# Dishing of trench oxide against nitride under an asperity pad

I treat the stage of trench-isolation polishing in which the nitride is already bare and the oxide stands in the trenches between nitride areas. The recess $d$ is the depth of the oxide surface below the nitride surface. The area fraction of nitride is $\rho$, with $0<\rho<1$, and that of oxide is $1-\rho$. The nominal pressure $P$ is total load divided by total area.

My premises about the pad are these. Its body stays flat across the features, so one reference plane serves both materials. Its asperities deflect independently and obey one common force law. Each region carries many asperities, and each asperity touches one material.

## Problem 1. Pressure under an exponential tail

Heights $z$ are measured from the pad's reference plane towards the wafer. For $z\ge z_0$ the number of asperities per area and height is $(n_0/s)\,e^{-z/s}$. An asperity compressed by $\delta$ pushes with force $f(\delta)$. Find the local pressure on a surface at gap $h\ge z_0$ from the reference plane, and the ratio of the pressures on nitride and oxide.

**Solution.** Asperities taller than $h$ touch the surface, and their compression is $\delta=z-h$. I sum their forces per area:

$$p(h)=\int_h^\infty \frac{n_0}{s}e^{-z/s}f(z-h)\,dz
= e^{-h/s}\,\frac{n_0}{s}\int_0^\infty e^{-\delta/s}f(\delta)\,d\delta .$$

The last integral, which I take to be finite and positive, does not contain $h$. The force law therefore sets the prefactor and leaves the exponential alone. For Hertzian tips of radius $R_a$ and contact modulus $E^*$, $f=\tfrac43E^*\sqrt{R_a}\,\delta^{3/2}$ and

$$p(h)=\sqrt{\pi}\,n_0E^*\sqrt{R_a}\,s^{3/2}e^{-h/s}.$$

With the nitride at gap $h$, the oxide lies at gap $h+d$. Hence

$$\frac{p_n}{p_o}=\frac{p(h)}{p(h+d)}=e^{d/s}.$$

The raised nitride carries the larger pressure. Since $h\ge z_0$ and $d\ge0$, both surfaces lie in the exponential tail.

## Problem 2. How the load is shared

Express $p_n$ and $p_o$ through $P$, $\rho$ and $d$.

**Solution.** Force balance reads $P=\rho p_n+(1-\rho)p_o$. I insert $p_o=p_ne^{-d/s}$:

$$p_n=\frac{P}{\rho+(1-\rho)e^{-d/s}},\qquad
p_o=\frac{P\,e^{-d/s}}{\rho+(1-\rho)e^{-d/s}} .$$

Pressure and density change both local pressures by a common factor at fixed $d$. The pad accommodates this by shifting its gap $h$, and the ratio $p_n/p_o$ stays as it was.

## Problem 3. The steady recess and its stability

Let both materials obey Preston's law at the same sliding speed, with removal rates $k_op_o$ and $k_np_n$. The speed is absorbed in the constants $k_o$ and $k_n$. The selectivity is $S=k_o/k_n>1$, the ratio of blanket rates at equal pressure and speed. Find the steady recess and show that the surface approaches it.

**Solution.** The recess deepens when oxide is removed faster than nitride:

$$\dot d=k_op_o-k_np_n=\frac{P\,k_n\left(Se^{-d/s}-1\right)}{\rho+(1-\rho)e^{-d/s}} .$$

The denominator is positive, so the rate vanishes where $e^{d/s}=S$:

$$\boxed{d_{ss}=s\ln S}$$

Neither $P$ nor $\rho$ appears. For $d<d_{ss}$ the recess grows, and for $d>d_{ss}$ it shrinks, so the steady state is stable. Near it, a small deviation $\epsilon=d-d_{ss}$ obeys

$$\dot\epsilon=-\frac{R_{ss}}{s}\,\epsilon,\qquad
R_{ss}=\frac{P\,k_n}{\rho+(1-\rho)/S} .$$

Here $R_{ss}$ is the common rate at which both surfaces recede in the steady state. The deviation falls by a factor $e$ while the surfaces recede by $s$. Pressure and density thus enter the rate of approach, while the end point is free of them.

## Problem 4. What the exponential contributes

Replace the pad by equal-height linear springs, with pressure $p=\kappa\,(z_t-h)$ on a surface at gap $h<z_t$. Here $\kappa$ is the stiffness per area and $z_t$ the common height. Keep Preston's law, and let both surfaces be in contact. Does the steady recess still ignore $P$ and $\rho$?

**Solution.** The recess now fixes a pressure difference, $p_n-p_o=\kappa d$. In the steady state $p_n=Sp_o$, and force balance gives $p_o=P/(\rho S+1-\rho)$. Therefore

$$d_{\text{spring}}=\frac{(S-1)\,P}{\kappa\,(\rho S+1-\rho)} .$$

This recess is proportional to $P$ and falls as $\rho$ rises. The independence found in Problem 3 comes from the exponential tail, which turns a height difference into a pressure ratio. Preston's law then asks for that same ratio, $S$.

## Problem 5. Nitride loss on the way to the steady state

I return to the exponential pad. Polishing starts from a flush surface, $d=0$, with bare nitride. Let $E$ be the nitride thickness lost since then. Relate $d$ to $E$, and find the elapsed time $t$ at constant $P$.

**Solution.** The nitride recedes at $\dot E=k_np_n$. Dividing by $\dot d$ removes the common factor that holds $P$ and $\rho$:

$$\frac{dE}{dd}=\frac{1}{Se^{-d/s}-1}=\frac{e^{d/s}}{S-e^{d/s}} .$$

Integration from the flush surface gives

$$E=s\ln\frac{S-1}{S-e^{d/s}},\qquad
d=s\ln\!\left[S-(S-1)e^{-E/s}\right].$$

So the whole path $d(E)$, as well as its end point, is independent of pressure and density. As $E$ grows without bound, $d$ tends to $s\ln S$ from below.

For the time I write the local pressures as $p_n=\dot E/k_n$ and $p_o=(\dot E+\dot d)/k_o$, put them into the force balance, and integrate:

$$t=\frac{1}{P\,k_n}\left[\rho E+\frac{(1-\rho)(E+d)}{S}\right].$$

Here pressure and density do appear: they set how fast the path is travelled.

## Problem 6. Trench oxide against nitride with high-selectivity ceria

Apply the chain to a model ceria process. I assume a tail length $s=$ 30 nm and, at nominal pressure $P$, blanket rates of 4 nm/s for oxide and 0.08 nm/s for nitride. Both rates are assumed to follow Preston's law. The nitride film is 100 nm thick, and the trench oxide reaches 400 nm below the initial flush surface. The permitted nitride loss is 10 nm.

Find the steady dishing, the dishing when the permitted loss is used up, and the time this takes for nitride fractions 0.3 and 0.7, at pressures $P$ and $2P$.

**Solution.** The selectivity is $S=$ 50, so

$$d_{ss}=s\ln S=117\ \text{nm}.$$

First I check that the films are thick enough for this value to matter. To reach a fraction $\phi=$ 0.95 of $d_{ss}$, I set $e^{d/s}=S^{\phi}$ in Problem 5. The nitride loss is then

$$E_\phi=s\ln\frac{S-1}{S-S^{\phi}}=51.2\ \text{nm},$$

which is less than the nitride thickness. The oxide removed by then is $\phi d_{ss}+E_\phi=$ 163 nm, less than the available depth. Both materials are still present at that point.

At the permitted loss the dishing is

$$d=s\ln\!\left[S-(S-1)e^{-E/s}\right]=81.0\ \text{nm},$$

or 0.690 of the steady value. The times follow from Problem 5 with $Pk_n$ equal to the nitride blanket rate; at $2P$ that rate doubles.

| Nitride fraction $\rho$ | Pressure | Time to permitted loss (s) | Dishing then (nm) | Steady dishing (nm) | Steady recession rate (nm/s) |
|---|---|---:|---:|---:|---:|
| 0.3 | $P$ | 53.4 | 81.0 | 117 | 0.255 |
| 0.3 | $2P$ | 26.7 | 81.0 | 117 | 0.510 |
| 0.7 | $P$ | 94.3 | 81.0 | 117 | 0.113 |
| 0.7 | $2P$ | 47.2 | 81.0 | 117 | 0.227 |

The two dishing columns are constant, while the time and the recession rate change from row to row. At equal nitride loss, areas of different density therefore have equal dishing; at equal polishing time they generally do not, because their nitride losses differ.

Polishing time $t$ is the horizontal axis of the plot, which shows the dishing $d$ from a flush surface for nitride fractions 0.3 and 0.7, at fixed pressure $P$, tail length $s=$ 30 nm and blanket rates of 4 nm/s for oxide and 0.08 nm/s for nitride. At equal times after the start the area with less nitride is dished more deeply, yet both curves approach the same steady value.

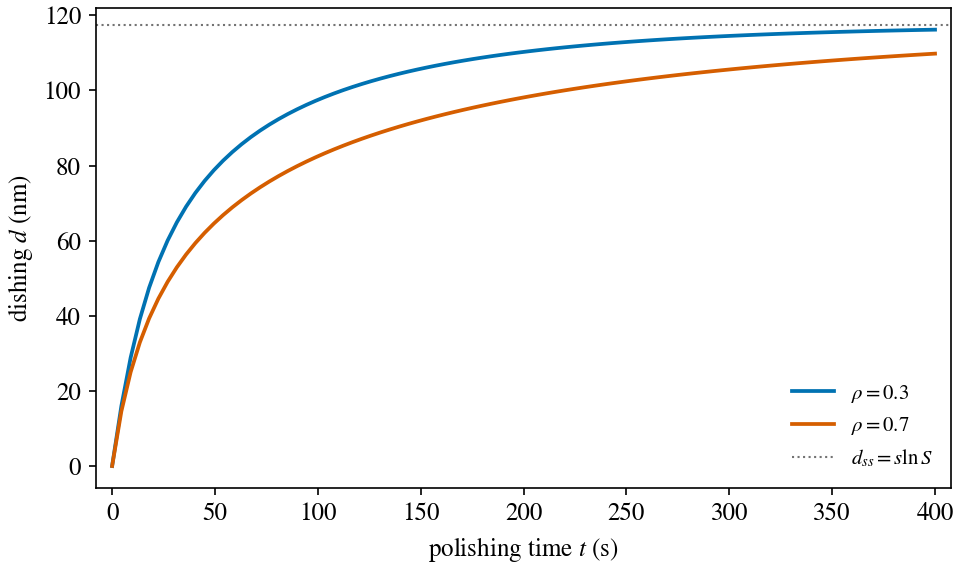

The law also shows what selectivity buys. Suppose I halve $k_n$ and keep $k_o$, $P$ and $s$. Then $S$ doubles and the steady dishing rises by $s\ln2=$ 20.8 nm. The steady recession rate, $R_{ss}=P/[\rho/k_n+(1-\rho)/k_o]$, falls. Higher selectivity gained in this way slows the steady nitride erosion and deepens the steady dishing. Halving $s$ at fixed $S$ instead halves $d_{ss}$ and leaves $R_{ss}$ unchanged.